\section*{Premises and notation}

I derive an estimator for the transition dipole between two trial functions of unknown norm, its response to a shift of the origin, and the relation between its length and velocity forms. I use Hartree atomic units and take $N$ nonrelativistic electrons in the field of fixed nuclei:
\begin{equation}
H=-\frac12\sum_{i=1}^{N}\nabla_i^2+V+U .
\end{equation}
The potential $V$ is real and local, meaning multiplicative, and contains the Coulomb interactions. The operator $U$ is a possible nonlocal term with a real symmetric kernel $U(\mathbf x,\mathbf x')$. The symbol $\mathbf x$ collects all electron positions and spins, and $\int d\mathbf x$ includes the spin sums.

I treat one Cartesian component, $z$; the other two follow by relabelling. The operators I need are
\begin{equation}
X=\sum_{i=1}^{N}z_i,\qquad D=\sum_{i=1}^{N}\frac{\partial}{\partial z_i},\qquad d=\sum_\alpha q_\alpha z_\alpha .
\end{equation}
The total electron momentum is $P=-\mathrm{i}D$. The dipole $d$ runs over a chosen set of charges $q_\alpha$ with sum $Q$. If the set holds electrons and nuclei, $Q$ is the net charge of the system. If it holds the electrons alone, $d=-X$ and $Q=-N$.

The trial functions $\Psi_0$ and $\Psi_1$ are real, antisymmetric and linearly independent. I assume that they are smooth enough, and decay fast enough, for $\Psi_n$ and $X\Psi_n$ to lie in the domain of $H$ and for surface terms to vanish. I also assume that they are nonzero on the same set of configurations, apart from a set of measure zero. They need not be normalised, orthogonal or eigenfunctions of $H$. I define
\begin{equation}
W_n=\int\Psi_n^2\,d\mathbf x,\qquad \psi_n=\frac{\Psi_n}{\sqrt{W_n}},\qquad O_{mn}=\langle\psi_m|O|\psi_n\rangle,\qquad S=\langle\psi_0|\psi_1\rangle .
\end{equation}
Linear independence gives $|S|<1$. The variational Monte Carlo average in state $n$ is
\begin{equation}
\langle f\rangle_n=\frac{1}{W_n}\int\Psi_n^2(\mathbf x)\,f(\mathbf x)\,d\mathbf x .
\end{equation}
A Metropolis walk samples this density through ratios of $\Psi_n^2$ at two configurations, from which $W_n$ cancels.

\section*{The product estimator}

Let $O$ be a real operator. I average the local quantity $(O\Psi_1)/\Psi_0$ over the density of state 0. The division is allowed because points with $\Psi_0=0$ carry no probability. One factor of $\Psi_0$ cancels, and inserting $\Psi_n=\sqrt{W_n}\,\psi_n$ gives
\begin{equation}\label{eq:A}
A_O\equiv\left\langle\frac{O\Psi_1}{\Psi_0}\right\rangle_0=\frac{1}{W_0}\int\Psi_0\,O\Psi_1\,d\mathbf x=\sqrt{\frac{W_1}{W_0}}\;O_{01}.
\end{equation}
Exchanging the two states gives
\begin{equation}\label{eq:B}
B_O\equiv\left\langle\frac{O\Psi_0}{\Psi_1}\right\rangle_1=\sqrt{\frac{W_0}{W_1}}\;O_{10}.
\end{equation}
The unknown factors are reciprocal, so $A_OB_O=O_{01}O_{10}$. The dipole is multiplicative, hence $d_{10}=d_{01}$, and
\begin{equation}\label{eq:product}
|d_{01}|^2=\left\langle d\,\frac{\Psi_1}{\Psi_0}\right\rangle_0\left\langle d\,\frac{\Psi_0}{\Psi_1}\right\rangle_1 .
\end{equation}
No normalisation constant appears. The squared length of the vector transition dipole is the sum of three such products.

The choice $O=1$ gives the overlap. For $O=D$, integration by parts gives $D_{10}=-D_{01}$, so that product carries a minus sign:
\begin{equation}\label{eq:SD}
S^2=A_1B_1,\qquad D_{01}^2=-A_DB_D .
\end{equation}
The square root in Eq.~\eqref{eq:A} is positive. The signs of $d_{01}$, $S$ and $D_{01}$ are therefore those of $A_d$, $A_1$ and $A_D$, and all three reverse together if I reverse the sign of one trial function.

\section*{Its variance}

The ratio $\Psi_1/\Psi_0$ can diverge on the nodes of $\Psi_0$, so I check the second moment. The sampling weight cancels the squared denominator:
\begin{equation}
\left\langle\left(d\,\frac{\Psi_1}{\Psi_0}\right)^{2}\right\rangle_0=\frac{1}{W_0}\int d^2\,\Psi_1^2\,d\mathbf x=\frac{W_1}{W_0}\,\langle d^2\rangle_1 .
\end{equation}
Here I used the premise that both functions are nonzero on the same set. The result is finite by the decay premise. For $d_{01}\neq0$ I divide by $A_d^2$ and subtract one, and then do the same for state 1. The relative variances of single samples are
\begin{equation}\label{eq:v}
v_0=\frac{\langle d^2\rangle_1}{d_{01}^2}-1,\qquad v_1=\frac{\langle d^2\rangle_0}{d_{01}^2}-1 .
\end{equation}

Now let $\bar A$ and $\bar B$ be means over $M$ independent samples each, drawn in two independent runs. Independence makes the expectation of $\bar A\bar B$ equal to $A_dB_d$, so the product is an unbiased estimator of $d_{01}^2$. It also factorises the second moment into $A_d^2(1+v_0/M)\,B_d^2(1+v_1/M)$. Subtracting the squared mean leaves
\begin{equation}\label{eq:var}
\frac{\operatorname{Var}(\bar A\bar B)}{d_{01}^4}=\frac{v_0+v_1}{M}+\frac{v_0v_1}{M^2}.
\end{equation}
The statistical error is thus independent of the norms as well.

\section*{Shift of the origin}

I move the origin to the point $z=R$. This relabels the coordinates, $z_\alpha\to z_\alpha-R$, and leaves the physical states, their norms and $S$ unchanged. The dipole operator becomes $d-QR$. The constant has the matrix element $-QRS$ between the two states, so
\begin{equation}\label{eq:shift}
d_{01}(R)=d_{01}-QRS,\qquad d_{nn}(R)=d_{nn}-QR .
\end{equation}
Equation~\eqref{eq:product} holds for the shifted operator too, and returns
\begin{equation}
|d_{01}(R)|^2=d_{01}^2-2QRS\,d_{01}+Q^2R^2S^2 .
\end{equation}
This change is in the expectation value, so more samples do not reduce it. The transition dipole is independent of the origin if and only if $QS=0$. For a neutral system the full dipole meets this condition at any overlap. The electronic dipole of the same system has $Q=-N$ and shifts by $+NRS$.

To remove the dependence for any $Q$, I orthogonalise the pair symmetrically:
\begin{equation}
\tilde\psi_0=t_+\psi_0+t_-\psi_1,\qquad \tilde\psi_1=t_-\psi_0+t_+\psi_1,\qquad t_\pm=\frac12\left(\frac{1}{\sqrt{1+S}}\pm\frac{1}{\sqrt{1-S}}\right).
\end{equation}
The coefficients obey $t_+^2+t_-^2=1/(1-S^2)$ and $2t_+t_-=-S/(1-S^2)$. Each new function therefore has squared norm $t_+^2+t_-^2+2t_+t_-S=1$, and their overlap is $2t_+t_-+(t_+^2+t_-^2)S=0$. Expanding the dipole element between them gives $(t_+^2+t_-^2)d_{01}+t_+t_-(d_{00}+d_{11})$, that is,
\begin{equation}\label{eq:lowdin}
\tilde d_{01}=\frac{d_{01}-\tfrac12S\,(d_{00}+d_{11})}{1-S^2}.
\end{equation}
Under Eq.~\eqref{eq:shift} the first term of the numerator changes by $-QRS$ and the second by $+QRS$, so $\tilde d_{01}$ is independent of the origin. It needs no norms either: $d_{nn}=\langle d\rangle_n$, while $d_{01}$ and $S$ follow with their signs from Eqs.~\eqref{eq:product} and \eqref{eq:SD}.

\section*{Length and velocity forms}

For any smooth $f$, the product rule gives $\nabla_i^2(Xf)-X\nabla_i^2f=2\,\partial f/\partial z_i$. The local potential commutes with $X$. Hence
\begin{equation}\label{eq:comm}
[H,X]=-D+C,\qquad C=[U,X],
\end{equation}
where $C$ has the kernel $U(\mathbf x,\mathbf x')\,[X(\mathbf x')-X(\mathbf x)]$.

Since the trial functions need not be eigenfunctions, I introduce their energies and residuals:
\begin{equation}
E_n=H_{nn},\qquad \omega=E_1-E_0,\qquad \xi_n=(H-E_n)\psi_n .
\end{equation}
I take the matrix element of Eq.~\eqref{eq:comm} between $\psi_0$ and $\psi_1$. In the term $HX$ I let the Hermitian $H$ act to the left, and in $XH$ to the right:
\begin{align}
\langle\psi_0|HX|\psi_1\rangle&=E_0X_{01}+\langle\xi_0|X|\psi_1\rangle,\\
\langle\psi_0|XH|\psi_1\rangle&=E_1X_{01}+\langle\psi_0|X|\xi_1\rangle .
\end{align}
The first line minus the second equals $-D_{01}+C_{01}$. Solving for $D_{01}$, I obtain
\begin{equation}\label{eq:gauge}
D_{01}=\omega X_{01}+\Delta+C_{01},\qquad \Delta=\langle\psi_0|X|\xi_1\rangle-\langle\xi_0|X|\psi_1\rangle .
\end{equation}
For two eigenstates the residuals vanish and $\Delta=0$. For a local potential $C=0$. When both conditions hold, multiplying by $-\mathrm{i}$ gives
\begin{equation}\label{eq:hyper}
\langle\psi_m|P|\psi_n\rangle=\mathrm{i}\,(E_m-E_n)\,\langle\psi_m|X|\psi_n\rangle .
\end{equation}
For eigenstates of a Hamiltonian with a nonlocal term, the same relation holds with $P$ replaced by the velocity operator $\mathrm{i}[H,X]=P+\mathrm{i}C$.

Eigenstates and a local potential are sufficient for Eq.~\eqref{eq:hyper}, but they are not necessary. By Eq.~\eqref{eq:gauge} the relation is equivalent to the single scalar condition $\Delta+C_{01}=0$. In the illustration below I meet this condition with a function that is not an eigenstate.

To connect $\Delta$ with sampled quantities I use the local energy $E_{L,n}=(H\Psi_n)/\Psi_n$. On the common set where the trial functions are nonzero, $\xi_n=(E_{L,n}-E_n)\psi_n$. Both integrands in $\Delta$ vanish outside this set, so
\begin{equation}
\Delta=\int\psi_0\,\psi_1\,X\,\bigl[(E_{L,1}-E_1)-(E_{L,0}-E_0)\bigr]\,d\mathbf x .
\end{equation}
The integral of $\xi_n^2$ over this set is the variance $\sigma_n^2$ of the local energy in state $n$. The Cauchy--Schwarz inequality, applied on this set to each term of $\Delta$ in Eq.~\eqref{eq:gauge}, yields
\begin{equation}
|\Delta|\le\sigma_1\sqrt{\langle X^2\rangle_0}+\sigma_0\sqrt{\langle X^2\rangle_1}.
\end{equation}
For $U=0$, the mismatch between the two forms therefore goes to zero with the two variances, provided the second moments of $X$ stay bounded.

The overlap enters this comparison too. A shift of the origin sends $X$ to $X-NR$ and leaves $D$ and $C$ unchanged. From $\langle\psi_0|\xi_1\rangle=H_{01}-E_1S$ and $\langle\xi_0|\psi_1\rangle=H_{01}-E_0S$ I find
\begin{equation}
\omega X_{01}\to\omega X_{01}-NR\,\omega S,\qquad \Delta\to\Delta+NR\,\omega S .
\end{equation}
The two changes cancel in Eq.~\eqref{eq:gauge}, as they must. If $\omega S\neq0$, however, the choice $R=-\Delta/(N\omega S)$ makes the shifted $\Delta$ vanish for trial functions of any quality. I therefore compare the two forms for an orthogonal pair.

\section*{Illustration: beryllium, ${}^1S\to{}^1P$}

I take a nucleus of charge $Z=4$ at the origin, $N=4$ and $U=0$, so that $d=-X$. The trial functions form a model built from the normalised Slater functions
\begin{equation}
\chi_n(\zeta;r)=\frac{(2\zeta)^{n+1/2}}{\sqrt{(2n)!}}\;r^n e^{-\zeta r}.
\end{equation}
The reduced radial functions of the core $s$ orbital and of the valence $s$ and $p$ orbitals are
\begin{equation}
u_c=\chi_1(\zeta_c),\qquad u_s=\frac{\chi_2(\zeta_s)-\lambda u_c}{\sqrt{1-\lambda^2}},\qquad u_p=\chi_2(\zeta_p),
\end{equation}
with $\lambda=\int_0^\infty u_c\,\chi_2(\zeta_s)\,dr$. Each orbital is $u/r$ times a real spherical harmonic, and the orbitals are orthonormal. The exponents are assumed parameters: $\zeta_c=3.7$, $\zeta_s=1.0$ and $\zeta_p=0.9$. All numbers below belong to this model. I evaluate the expectation values by quadrature, so they carry no sampling noise.

Each configuration is the normalised antisymmetrised product of the doubly occupied core orbital and a valence spin singlet. The valence spatial factors are
\begin{align}
\Phi_{ss}&=s(1)\,s(2),\\
\Phi_{pp}&=\frac{p_x(1)p_x(2)+p_y(1)p_y(2)+p_z(1)p_z(2)}{\sqrt3},\\
\Phi_{sp}&=\frac{s(1)p_z(2)+p_z(1)s(2)}{\sqrt2}.
\end{align}
Using the same symbols for the four-electron configurations, I set
\begin{equation}
\psi_0=\cos\beta\;\Phi_{ss}-\sin\beta\;\Phi_{pp},\qquad \psi_1=\Phi_{sp},
\end{equation}
with a mixing angle $\beta$. The ${}^1S$ function is even under inversion and the ${}^1P$ function is odd, so $S=X_{00}=X_{11}=0$.

\subsection*{Transition moments}

For a radial function $g$ and polar angle $\theta$, the derivative $\partial_z(g\cos\theta)=g'\cos^2\theta+(g/r)\sin^2\theta$ has the angular average $\frac{1}{3}\left(g'+\frac{2}{r}\,g\right)$. With $g=u_p/r$, and with the average $1/3$ of $\cos^2\theta$ for the length element, I get $\langle s|z|p_z\rangle=\rho/\sqrt3$ and $\langle s|\partial_z|p_z\rangle=\eta/\sqrt3$, where
\begin{equation}
\rho=\int_0^\infty u_su_p\,r\,dr=2.638,\qquad \eta=\int_0^\infty u_s\left(u_p'+\frac{u_p}{r}\right)dr=0.4031.
\end{equation}
A one-electron operator connects $\Phi_{sp}$ to $\Phi_{ss}$ by turning $p_z$ into $s$, with weight $\sqrt2$. It connects $\Phi_{sp}$ to $\Phi_{pp}$ by turning $s$ into $p_z$, with weight $\sqrt{2/3}$. The operator $z$ is symmetric and $\partial_z$ is antisymmetric, so the second contribution enters the two forms with opposite signs:
\begin{equation}\label{eq:XD}
X_{01}=\sqrt{\frac23}\,\rho\left(\cos\beta-\frac{\sin\beta}{\sqrt3}\right),\qquad D_{01}=\sqrt{\frac23}\,\eta\left(\cos\beta+\frac{\sin\beta}{\sqrt3}\right).
\end{equation}

\subsection*{Energies}

The multipole expansion of $1/r_{12}$ leads to the radial integrals
\begin{equation}
\mathcal R^k[f,g]=\int_0^\infty\!\!\int_0^\infty f(r)\,g(r')\,\frac{r_<^k}{r_>^{k+1}}\,dr\,dr',
\end{equation}
where $r_<$ and $r_>$ are the smaller and larger of $r$ and $r'$. I write $F^k_{\mu\nu}=\mathcal R^k[u_\mu^2,u_\nu^2]$ and $G^k_{\mu\nu}=\mathcal R^k[u_\mu u_\nu,u_\mu u_\nu]$. A valence electron in orbital $\mu$ with angular momentum $l$ has, in the field of the nucleus and the core, the energy
\begin{equation}
h_\mu=\int_0^\infty\left[\frac{u_\mu'^{\,2}}{2}+\left(\frac{l(l+1)}{2r^2}-\frac Zr\right)u_\mu^2\right]dr+2F^0_{c\mu}-\frac{G^l_{c\mu}}{2l+1}.
\end{equation}
I measure energies from that of the core, which is common to all configurations and cancels in $\omega$. The Slater--Condon rules for orthonormal orbitals give the diagonal elements and the coupling $K$ between $\Phi_{ss}$ and $\Phi_{pp}$:
\begin{align}
E_{ss}&=2h_s+F^0_{ss}=-0.9565,\\
E_{pp}&=2h_p+F^0_{pp}+\tfrac{2}{5}F^2_{pp}=-0.6195,\\
E_1&=h_s+h_p+F^0_{sp}+\tfrac13G^1_{sp}=-0.7467,\\
K&=G^1_{sp}/\sqrt3=0.1280.
\end{align}
The energy of the lower state is then
\begin{equation}
E_0(\beta)=E_{ss}\cos^2\beta+E_{pp}\sin^2\beta-K\sin2\beta .
\end{equation}
Setting its derivative to zero gives the minimum at $\tfrac{1}{2}\tan2\beta_{\min}=K/(E_{pp}-E_{ss})$, with $0<\beta_{\min}<\pi/4$.

\subsection*{Comparison of the two forms}

I define the oscillator strength as $2\omega/3$ times the squared transition dipole summed over the three ${}^1P$ components. Rotational symmetry makes their contributions equal. The length form, and the velocity form obtained by replacing $X_{01}$ with $D_{01}/\omega$, are
\begin{equation}
f_L=2\omega X_{01}^2,\qquad f_V=\frac{2D_{01}^2}{\omega},\qquad \frac{f_V}{f_L}=\left(1+\frac{\Delta}{\omega X_{01}}\right)^2 .
\end{equation}
The last relation is Eq.~\eqref{eq:gauge} with $C=0$, from which I also obtain $\Delta=D_{01}-\omega X_{01}$. I evaluate three angles: zero, $\beta_{\min}$, and a root $\beta_*$ of $\Delta(\beta)=0$. Angles are in radians and the other entries in atomic units.

\begin{center}
\begin{tabular}{lccc}
\hline
 & single configuration & energy minimum & root of $\Delta$\\
\hline
$\beta$ & $0$ & $0.3248$ & $0.3975$\\
$E_0$ & $-0.9565$ & $-0.9995$ & $-0.9973$\\
$\omega$ & $0.2097$ & $0.2528$ & $0.2506$\\
$X_{01}$ & $2.1540$ & $1.6446$ & $1.5047$\\
$D_{01}$ & $0.3292$ & $0.3726$ & $0.3771$\\
$\Delta$ & $-0.1226$ & $-0.0432$ & $0$\\
$f_L$ & $1.946$ & $1.368$ & $1.135$\\
$f_V$ & $1.033$ & $1.098$ & $1.135$\\
\hline
\end{tabular}
\end{center}

Mixing in $\Phi_{pp}$ lowers $X_{01}$ and raises $D_{01}$, through the opposite signs in Eq.~\eqref{eq:XD}. The ratio $f_V/f_L$ moves from $0.531$ at $\beta=0$ to $0.803$ at the energy minimum. The potential is local, so the remaining mismatch is due to the residuals.

The length form varies much more with the mixing angle than the velocity form, and the two cross at $\beta_*=0.3975$, beyond the energy minimum at $\beta_{\min}=0.3248$. I plot $f_L$ and $f_V$ against $\beta$, with the exponents held at $\zeta_c=3.7$, $\zeta_s=1.0$ and $\zeta_p=0.9$ and with $\omega$ evaluated at each angle.

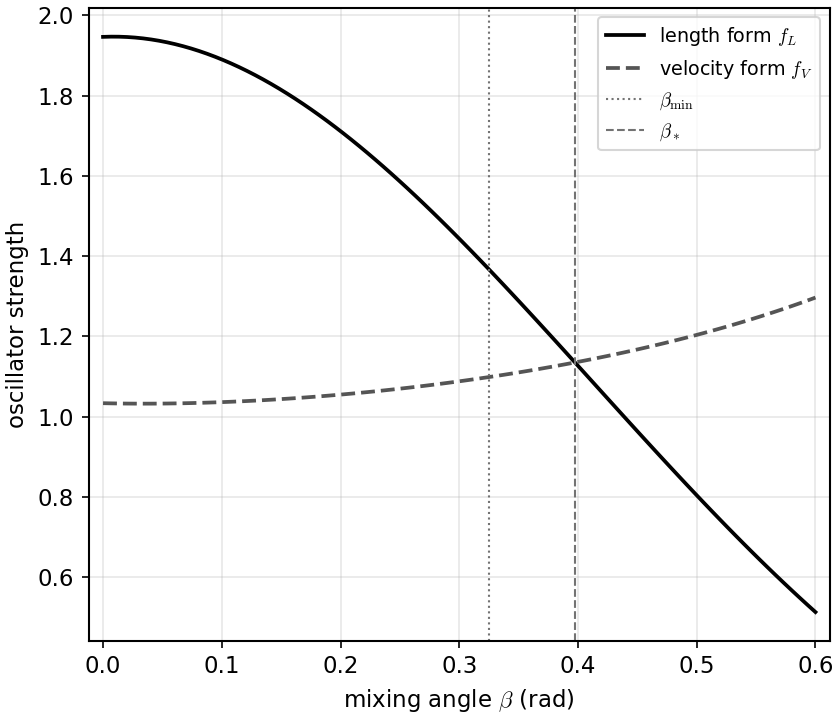

At $\beta_*$ the two forms agree, yet $\psi_0$ is not an eigenstate. To see this, I note that $\partial_\beta\psi_0$ is normalised and orthogonal to $\psi_0$. It follows that $dE_0/d\beta=2\langle\partial_\beta\psi_0|\xi_0\rangle$. Since $U=0$, the residual $\xi_0$ vanishes almost everywhere on the set where $\psi_0=0$, so its norm is $\sigma_0$. The Cauchy--Schwarz inequality gives
\begin{equation}
\sigma_0\ge\frac12\left|\frac{dE_0}{d\beta}\right|_{\beta_*}=0.0307>0 .
\end{equation}
Agreement of the two forms therefore does not imply that the states are eigenstates. Going from $\beta_{\min}$ to $\beta_*$ raises $E_0$ by $0.0022$ hartree and lowers $f_L$ by 17\%.

\subsection*{Sampling error}

For Eq.~\eqref{eq:v} I need the averages of $X^2=\sum_iz_i^2+\sum_{i\neq j}z_iz_j$. I define $m_\mu=\int_0^\infty u_\mu^2r^2dr$ and $\rho_c=\int_0^\infty u_cu_p\,r\,dr$. The average of $\cos^2\theta$ is $1/3$ in an $s$ orbital, $3/5$ in $p_z$, and $1/5$ in $p_x$ and $p_y$. The Slater--Condon rules then give
\begin{align}
\langle X^2\rangle_0&=\frac23\left(m_c+m_s\cos^2\beta+m_p\sin^2\beta\right)-\frac{4\rho^2}{3\sqrt3}\sin\beta\cos\beta-\frac{4}{9}\rho_c^2\sin^2\beta,\\
\langle X^2\rangle_1&=\frac{2}{3}m_c+\frac{1}{3}m_s+\frac{3}{5}m_p+\frac23\rho^2-\frac23\rho_c^2 .
\end{align}
The terms in $\rho^2$ come from the valence pair, and those in $\rho_c^2$ from exchange between the core and $p_z$. At $\beta_{\min}$ the two moments are $3.80$ and $12.9$, and the product estimator has the mean $d_{01}^2=2.70$. Hence $v_0=3.77$ and $v_1=0.403$. With $M=10000$ independent samples per state, Eq.~\eqref{eq:var} gives a relative standard deviation of 2.0\% for $d_{01}^2$.

\subsection*{A residual overlap}

Finally I keep $\beta=\beta_{\min}$ and replace the upper state by $(\psi_1+\epsilon\psi_0)/\sqrt{1+\epsilon^2}$, with an assumed admixture $\epsilon=0.02$. With the origin at the nucleus,
\begin{equation}
S=\frac{\epsilon}{\sqrt{1+\epsilon^2}},\qquad d_{01}=-\frac{X_{01}}{\sqrt{1+\epsilon^2}}=-1.6442,\qquad d_{00}=0,\qquad d_{11}=-\frac{2\epsilon X_{01}}{1+\epsilon^2},
\end{equation}
where $X_{01}$ is the tabulated value for the pure states. I now move the origin by $R=5$ bohr. The full dipole of the neutral atom has $Q=0$ and keeps its value. The electronic dipole has $Q=-N$, so Eq.~\eqref{eq:shift} adds $NRS=0.3999$. Its transition element becomes $-1.2443$, and the estimate of $|d_{01}|^2$ falls by 43\%. Inserting the shifted electronic elements into Eq.~\eqref{eq:lowdin} cancels the term in $R$ and gives, at either origin,
\begin{equation}
\tilde d_{01}=-\frac{X_{01}}{\sqrt{1+\epsilon^2}}=-1.6442.
\end{equation}